# Halve the level distance

In a two-level model of a zinc compound, the unmixed $p$ level lies $D$ above the unmixed $3d$ level. Their upper mixture is the band state, with initial $d$ weight $w$. Adding the missed core exchange lowers the $d$ level by $|\Delta_{3d}|$. The dotted lines mark this lowering for 12 or 20 explicit electrons, from exchange alone in an LDA zinc atom; $D$ and $w$ are chosen, not calculated for a compound.

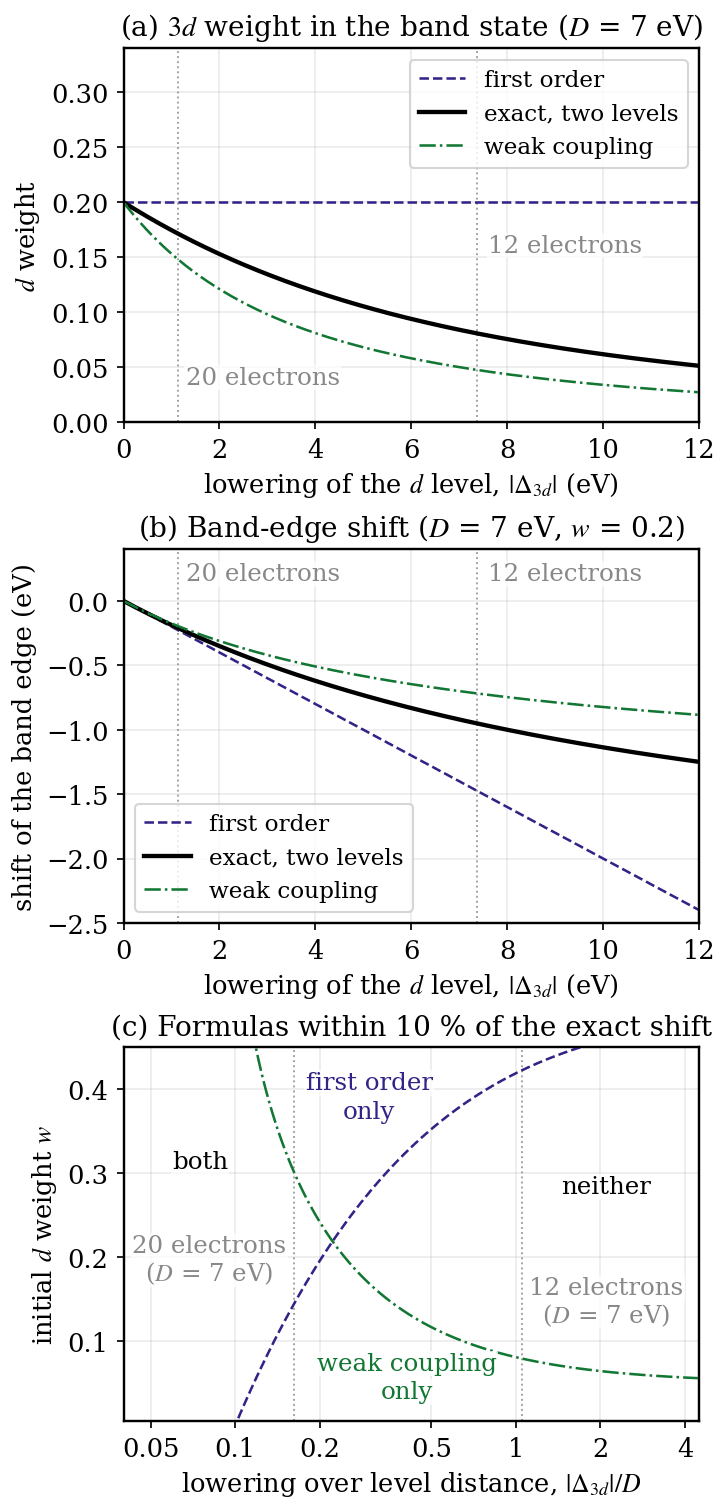

## Prediction for $D = 3.5$ eV

Keep $w = 0.2$, so the coupling halves with $D$. The boundaries in (c) stay put, because only $|\Delta_{3d}|/D$ matters there, but both dotted lines move right by a factor of 2. Follow the 20-electron line at $w = 0.2$: from its present region it crosses both boundaries and lands at 0.32, in "neither".

In (b), every point of the black curve moves to half its lowering and half its shift. The new shift at 6 eV is therefore half of what you read now at 12 eV. The dashed line doesn't move.

## The safe range

At $w = 0.2$, the first-order shift $-w|\Delta_{3d}|$ is good to 10 % up to about $0.2\,D$: 1.4 eV now, 0.7 eV after the change. Below about $0.1\,D$, it holds for every $w$ drawn.